\section*{Premises and the quantity I want}

I model Ru nuclei on SiO$_2$ as isolated hemispheres centred on the oxide surface. They form at a constant areal rate $J$ per deposition cycle, start at zero radius, and grow radially by $g$ per cycle. After $m$ cycles I stop the deposition and etch. The etch moves every Ru surface inward along its normal by the same depth $r$, leaves the oxide unchanged, and creates no nuclei. A hemisphere of radius $\rho>r$ then becomes a concentric hemisphere of radius $\rho-r$, and a smaller one disappears.

I treat the cycle count as continuous and write $V$ for the Ru volume per substrate area, which is a length. A nucleus of age $\tau$ cycles has radius $g\tau$ before the etch. For $r<gm$,
\begin{equation}
V=\int_{r/g}^{m} J\,\frac{2\pi}{3}(g\tau-r)^3\,d\tau
=\frac{\pi J(gm-r)^4}{6g}.
\label{eq:V}
\end{equation}
For $r\ge gm$ nothing is left. With $V_0=\pi Jg^3m^4/6$ for the unetched surface,
\begin{equation}
\frac{V}{V_0}=(1-x)^4,\qquad x=\frac{r}{gm}.
\label{eq:F}
\end{equation}

\section*{Dimensional analysis}

I count length and cycle as independent dimensions. The five quantities $V,J,g,m,r$ then form three independent groups: $V/(gm)$, $x$, and $Jg^2m^3$. I scale the last one to the summed footprint of the nuclei before the etch,
\begin{equation}
\theta=\int_0^m J\pi g^2\tau^2\,d\tau=\frac{\pi}{3}Jg^2m^3 .
\end{equation}
So $V=gm\,\Phi(x,\theta)$. Isolated nuclei contribute additively, which makes $\Phi$ linear in $\theta$, and \eqref{eq:V} fixes the rest:
\begin{equation}
V=\tfrac12\,gm\,\theta\,(1-x)^4 .
\end{equation}

The exponent has a simple origin. Before the etch the radii are spread uniformly, with density $J/g$ per unit radius, from $0$ to $gm$. The etch shifts this distribution down by $r$ and cuts it at zero. The number of nuclei therefore scales as $(1-x)$, the footprint as $(1-x)^3$, and the volume as $(1-x)^4$. One power comes from lost nuclei and three from the smaller size range of the survivors.

\section*{Regimes of each parameter}

\textbf{Etch depth.} For $r\ll gm$,
\begin{equation}
V=V_0\left(1-4x+6x^2-\dots\right),\qquad V_0-V\simeq 2\theta r .
\end{equation}
The linear loss is the exposed hemisphere area per substrate area, $2\theta$, times the depth. Near complete removal I set $\delta=gm-r$ and get $V=\pi J\delta^4/(6g)$, so halving the remaining depth $\delta$ divides the volume by 16.

\textbf{Cycle number.} At fixed $r$ the threshold is $m_0=r/g$. Above it $V=\pi Jg^3(m-m_0)^4/6$, and for $m\gg m_0$ this tends to $V_0(1-4m_0/m)$.

\textbf{Growth per cycle.} The threshold is $g_0=r/m$. Just above it and far above it, respectively,
\begin{equation}
V\simeq\frac{\pi Jm^4(g-g_0)^4}{6g_0}\left(1-\frac{g-g_0}{g_0}\right),
\qquad
V\simeq\frac{\pi Jm^4g^3}{6}\left(1-\frac{4g_0}{g}\right).
\end{equation}

I place the crossover between weak and strong etch-back where half the volume remains:
\begin{equation}
x_{1/2}=1-2^{-1/4},
\end{equation}
which is 0.159. In the separate parameters this reads $r_{1/2}=x_{1/2}gm$, $m_{1/2}=m_0/x_{1/2}$, and $g_{1/2}=g_0/x_{1/2}$.

\textbf{Nucleation rate.} Small $J$ gives $V\propto J$. To find the first correction I let nuclei overlap, with formation events random and independent in place and time, and take $r=0$. An event inside an existing nucleus adds nothing, because its hemisphere stays inside the older one. At height $z=ugm$ the expected number of hemispheres covering a point is
\begin{equation}
\int_{z/g}^{m}\pi J(g^2\tau^2-z^2)\,d\tau=\theta\,q(u),\qquad q(u)=1-3u^2+2u^3 .
\end{equation}
Poisson statistics make the uncovered fraction $e^{-\theta q}$, hence
\begin{equation}
\frac{V}{gm}=\int_0^1\left(1-e^{-\theta q(u)}\right)du .
\end{equation}
For small $\theta$ I expand the exponential, using $\int_0^1q\,du=1/2$ and $\int_0^1q^2\,du=13/35$. For large $\theta$ the deficit comes from $u$ near 1, where $q\simeq3(1-u)^2$. The two limits are
\begin{equation}
\frac{V}{gm}\simeq\frac{\theta}{2}\left(1-\frac{13}{35}\theta\right),
\qquad
\frac{V}{gm}\simeq1-\frac12\sqrt{\frac{\pi}{3\theta}} .
\label{eq:dense}
\end{equation}
The leading terms $\theta/2$ and $1$ meet at $\theta=2$, which means at
\begin{equation}
m_c=\left(\frac{6}{\pi Jg^2}\right)^{1/3}.
\end{equation}
I use the fourth-power law for $\theta\ll1$ at fixed $x<1$, to first order in $J$.

\textbf{Whole cycles.} Now let nuclei form at the start of each cycle and gain $g$ by its end, and let $r/g$ be an integer. With $M=m-r/g$ the integral becomes a sum of cubes:
\begin{equation}
V=\frac{2\pi}{3}Jg^3\sum_{j=1}^{M}j^3=\frac{\pi}{6}Jg^3M^4\left(1+\frac1M\right)^2 .
\end{equation}
The leading relative correction is $2/M$. The factor reaches 2 at $M=1+\sqrt2$, so the continuous law needs many surviving cycles' worth of nuclei, and a large $m$ alone does not secure that.

\section*{Numbers for the model}

I assume $g=$ 0.05 nm per cycle and $J=$ 10⁹ cm$^{-2}$ per cycle. I choose $m=$ 100 cycles and $r=$ 3 nm. Then $x=$ 0.600 and $\theta=$ 0.0262. These results belong to the model with its assumed rates.

\begin{center}
\begin{tabular}{lll}
Quantity & Before etch & After etch\\
\hline
Nuclei (cm$^{-2}$) & 1.00 × 10¹¹ & 4.00 × 10¹⁰\\
Footprint fraction & 0.0262 & 0.00168\\
Volume per area (nm) & 0.0654 & 0.00168
\end{tabular}
\end{center}

The retained volume fraction is 0.0256. By \eqref{eq:dense}, overlap lowers the unetched volume by 0.97\% at first order. Whole-cycle counting multiplies the etched volume by 1.051.

The crossovers, each with the other parameters held fixed, are $r_{1/2}=$ 0.796 nm, $m_{1/2}=$ 377 cycles, and $g_{1/2}=$ 0.189 nm per cycle. At $m_{1/2}$ the footprint sum has risen to $\theta=$ 1.40, which exceeds 1. The dilute premise is lost before weak etch-back is reached along this route. At $g_{1/2}$ I get $\theta=$ 0.372. The overlap crossover itself is at $m_c=$ 424 cycles.

\section*{What this means for selectivity}

I now add a wanted planar Ru film elsewhere on the wafer. It grows by the same $g$ from the first cycle and loses $r/s$ in the etch, so $s$ is the ratio of nucleus recession to film recession. Its final thickness is $H=gm-r/s$. Eliminating $m$ from \eqref{eq:V} gives, while the bracket is positive,
\begin{equation}
V=\frac{\pi J}{6g}\left[H-\left(1-\frac1s\right)r\right]^4 .
\end{equation}

For $s=1$ the etch depth drops out. Growing extra film and etching it back then leaves the same unwanted volume as stopping at thickness $H$. The fourth-power suppression at fixed $m$ is paid for in film thickness. At fixed $H$, a gain requires $s>1$, and the nuclei are cleared at
\begin{equation}
r=gm=\frac{s}{s-1}\,H .
\end{equation}
For $H=$ 2 nm and an assumed $s=$ 2, clearing takes $r=$ 4 nm after $m=$ 80 cycles.

The unwanted volume stays constant with etch depth for $s=1$, while for $s>1$ it falls, and faster the larger $s$ is. The curves show $V$ against $r$ at fixed final film thickness $H=$ 2 nm, with $g=$ 0.05 nm per cycle and $J=$ 10⁹ cm$^{-2}$ per cycle; the cycle number $m$ rises with $r$ to keep $H$ fixed. Because of the fourth power, the curve for $s=2$ is already close to zero well before the marked clearing depth.

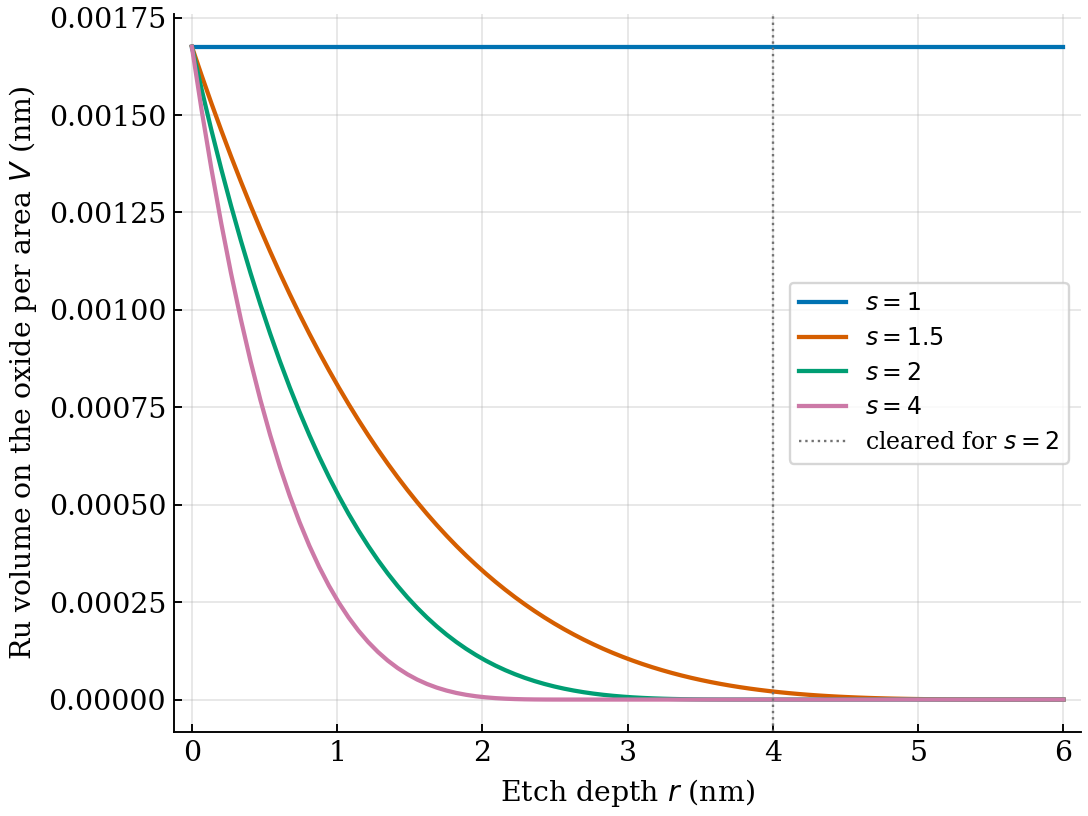

